# Second-order rise of bond energy by silanol condensation

## Statement

Two oxide faces in contact carry silanol groups that condense across the interface,

$$\mathrm{Si{-}OH + HO{-}Si \rightarrow Si{-}O{-}Si + H_2O}.$$

Let $n(t)$ be the density of unreacted silanols **on each face**, with the same initial value $n_0>0$ on both. Let $k>0$ be the rate constant for which $kn^2$ is the number of condensations per unit interface area and unit time. The conversion is $x=1-n/n_0$. The bond energy $W$ is the energy per unit interface area needed to separate the wafers. It is taken as linear in conversion, with value $W_0$ at $x=0$ and $W_{\max}$ at $x=1$, where $W_{\max}>W_0\ge 0$. Then, for an isothermal anneal that starts at $t=0$,

$$\boxed{\,W(t)=W_0+(W_{\max}-W_0)\,\frac{k n_0 t}{1+k n_0 t}\,},\qquad t_{1/2}=\frac{1}{k n_0}.$$

The half-time $t_{1/2}$ is the time at which half of the *rise* is complete, so that $W(t_{1/2})=(W_0+W_{\max})/2$.

The convention for $n$ fixes the factor in the rate law. If the silanols of both faces are counted together, $s=2n$, the same kinetics read $ds/dt=-(k/2)s^2$, and the half-time is $2/(k s_0)$ with $s_0=2n_0$. This is the same time.

## Consequences

Solving the boxed law for time gives

$$t=\frac{1}{k n_0}\,\frac{x}{1-x}=\frac{1}{k n_0}\,\frac{W-W_0}{W_{\max}-W}.$$

- **Linear plot.** The ratio $(W-W_0)/(W_{\max}-W)$ is proportional to time, with slope $k n_0$.
- **Slowing down.** Conversion $1/2$ is reached at $t_{1/2}$ and conversion $3/4$ at $3t_{1/2}$. The second halving of the silanol density therefore takes $2t_{1/2}$, twice as long as the first.
- **Half of the final energy.** If $W_0<W_{\max}/2$, the energy $W_{\max}/2$ is reached at $(1-2W_0/W_{\max})\,t_{1/2}$. This equals the half-time if $W_0=0$ and is earlier if $W_0>0$.
- **Enhanced rate constant.** If activation multiplies $k$ by a factor $f$ and leaves $n_0$, $W_0$ and $W_{\max}$ unchanged, the time to each conversion is divided by $f$.

## Model anneal of a plasma-activated oxide

Consider a model oxide bond held at 200 °C. The following parameters are assumed:

- initial silanol density on each face, $n_0$ = 5 nm⁻²;
- rate constant without activation at this temperature, $k_{\mathrm{ref}}$ = 2 × 10⁻⁵ nm²/s;
- enhancement by plasma activation, $f$ = 20;
- bond energies $W_0$ = 0.2 J/m² and $W_{\max}$ = 2 J/m².

Both bonds share the same $n_0$, $W_0$ and $W_{\max}$. The activated rate constant is $k=fk_{\mathrm{ref}}$ = 4.00 × 10⁻⁴ nm²/s, and the activated half-time is 500 s. Without activation it is 10000 s.

| Conversion $x$ | $W$ (J/m²) | Time, activated (s) | Time, not activated (s) |
|---|---|---|---|
| 1/4 | 0.650 | 167 | 3330 |
| 1/2 | 1.10 | 500 | 10000 |
| 3/4 | 1.55 | 1500 | 30000 |
| 9/10 | 1.82 | 4500 | 90000 |

After an anneal of 1800 s, the activated bond has reached 1.61 J/m² and the other bond 0.475 J/m². The ratio of the two energy gains is

$$\frac{W_{\mathrm{act}}-W_0}{W_{\mathrm{ref}}-W_0}=f\,\frac{1+k_{\mathrm{ref}}n_0t}{1+f k_{\mathrm{ref}}n_0t},$$

which is 5.13 here. For $f>1$ and $t>0$ this ratio lies between 1 and $f$: the enhancement factor acts in full on the time scale, but not on the energy gained in a fixed time.

The activated bond and the bond without activation follow the same curve of $W$ against the logarithm of the anneal time, with the activated one shifted to times shorter by the factor $f$ = 20. Both curves are drawn for $n_0$ = 5 nm⁻², $k_{\mathrm{ref}}$ = 2 × 10⁻⁵ nm²/s, $W_0$ = 0.2 J/m² and $W_{\max}$ = 2 J/m². They cross the level of half the rise at their half-times, 500 s and 10000 s, and their vertical separation shrinks towards both short and long times.

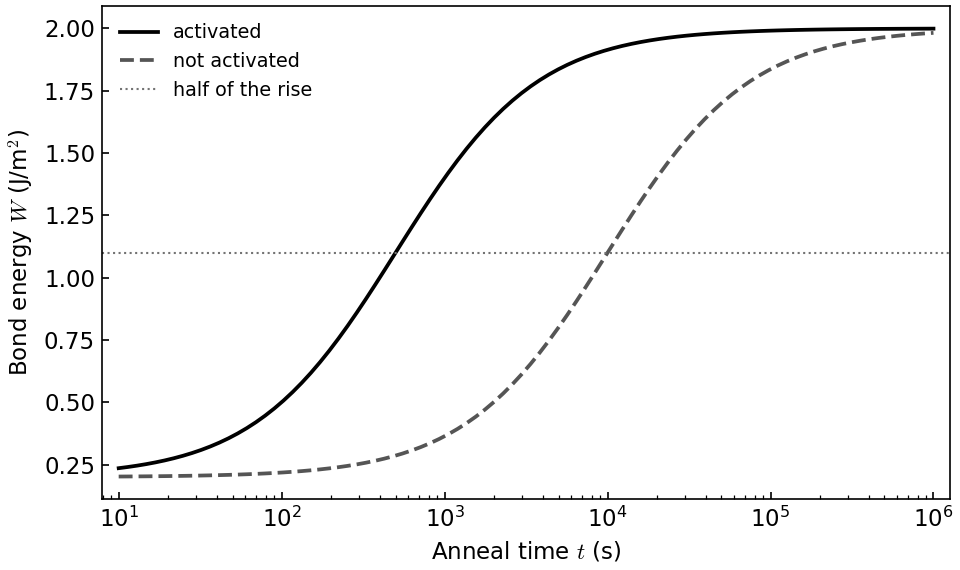

## First derivation: the rate equation

Let $n_A$ and $n_B$ be the silanol densities on the two faces. Mass action for a reaction between one group of each face gives

$$\frac{dn_A}{dt}=-k n_A n_B,\qquad \frac{dn_B}{dt}=-k n_A n_B .$$

Subtracting the equations shows that $n_A-n_B$ is constant. It is zero at the start, so $n_A=n_B=n$ at all later times, and

$$\frac{dn}{dt}=-k n^2,\qquad n(0)=n_0 .$$

As long as $n>0$, the reciprocal density obeys

$$\frac{d}{dt}\!\left(\frac1n\right)=-\frac{1}{n^2}\frac{dn}{dt}=k .$$

Integration from $0$ to $t$ gives

$$\frac1{n(t)}=\frac1{n_0}+kt,\qquad n(t)=\frac{n_0}{1+k n_0t}.$$

The reciprocal stays finite at every finite time, so $n$ does not reach zero and the division by $n^2$ was permitted throughout. The conversion is

$$x(t)=1-\frac{1}{1+k n_0t}=\frac{k n_0t}{1+k n_0t}.$$

Inserting this into $W=W_0+(W_{\max}-W_0)x$ gives the boxed law. Setting $x=1/2$ gives $2k n_0t=1+k n_0t$, hence $t_{1/2}=1/(k n_0)$. $\blacksquare$

## Second derivation: waiting times of single condensations

This route starts from individual reaction events and uses no differential equation for the density.

**Model.** Take a patch of area $A$ with $N=n_0A$ silanols on each face. Each pair made of one silanol from each face condenses at random with probability $k/A$ per unit time, as long as both members are unreacted. When $j$ silanols remain on each face there are $j^2$ such pairs. The waiting time to the next condensation is then exponentially distributed with rate

$$r_j=\frac{k}{A}\,j^2=\frac{k n_0}{N}\,j^2 .$$

Its mean is $1/r_j$ and its variance $1/r_j^2$. Successive waiting times are independent.

**Mean time to a given conversion.** Fix $x$ with $0<x<1$. For each $N$ choose an integer $m$ with $0<m<N$ such that $m/N\to1-x$ as $N\to\infty$. Let $T_N(x)$ be the time at which the number of remaining silanols per face first equals $m$. It is the sum of the waiting times for $j=N,N-1,\dots,m+1$, so

$$\langle T_N(x)\rangle=\frac{N}{k n_0}\sum_{j=m+1}^{N}\frac1{j^2}.$$

Since $1/u^2$ decreases with $u$, each term lies between the integrals of $1/u^2$ over $[j,j+1]$ and over $[j-1,j]$. Summing these bounds gives

$$\frac1{m+1}-\frac1{N+1}<\sum_{j=m+1}^{N}\frac1{j^2}<\frac1m-\frac1N .$$

After multiplication by $N$, both bounds tend to $1/(1-x)-1=x/(1-x)$. Therefore

$$\langle T_N(x)\rangle\to\tau(x)=\frac{1}{k n_0}\,\frac{x}{1-x}.$$

**Scatter.** The variances of independent waiting times add. The same comparison with an integral gives

$$\mathrm{Var}\,T_N(x)=\frac{N^2}{(k n_0)^2}\sum_{j=m+1}^{N}\frac1{j^4}<\frac{1}{3N(k n_0)^2}\left[\left(\frac Nm\right)^3-1\right].$$

The bracket stays bounded, so the variance tends to zero. By Chebyshev's inequality, $T_N(x)$ converges in probability to $\tau(x)$.

**From time to conversion.** Fix $t>0$ and let $x_*$ be the solution of $\tau(x_*)=t$, that is

$$x_*=\frac{k n_0t}{1+k n_0t}.$$

Choose $x_1<x_*<x_2$ between 0 and 1. Since $\tau$ increases with $x$, $\tau(x_1)<t<\tau(x_2)$. With probability tending to one, the patch has therefore passed the count belonging to $x_1$ at time $t$, but has not yet reached the count belonging to $x_2$. The number of remaining silanols never increases, so the conversion at time $t$ is confined between limits that tend to $x_1$ and $x_2$. Both can be chosen as close to $x_*$ as desired. The conversion thus converges in probability to $x_*$, and the linear relation between $W$ and $x$ gives the boxed law. At $t=0$ the law holds because $x=0$. The half-time is $\tau(1/2)=1/(k n_0)$. $\blacksquare$

**A finite patch.** For the activated model bond, a patch with $N$ = 400 silanols per face has an area of 80 nm². The exact sums give a mean time to half conversion of 498.1 s with a standard deviation of 38.0 s. The limit $N\to\infty$ is 500.0 s.

## What each route assumes

**Both routes** assume that:

- the two faces start with equal silanol densities;
- each condensation consumes one silanol on each face;
- the reaction is irreversible, so siloxane bridges are not hydrolysed again;
- $k$ is constant during the anneal, independent of time and conversion;
- the bond energy is linear in conversion. Equivalently, each condensation adds the same energy $(W_{\max}-W_0)/n_0$, which is 2.25 eV in the model anneal.

**The first route** further assumes that the density is a continuous, differentiable quantity, uniform over the interface, and that mass action gives its rate of change. It needs no statement about the distribution of waiting times.

**The second route** further assumes that condensations are random events without memory, and that each silanol can react with every unreacted silanol of the opposite face in the patch with equal probability per unit time. It takes the limit of a large patch at fixed $n_0$ and $k$, with the pair rate $k/A$ falling as the area grows. It does not assume a deterministic rate equation: the definite curve $x(t)$ follows because the scatter vanishes in this limit.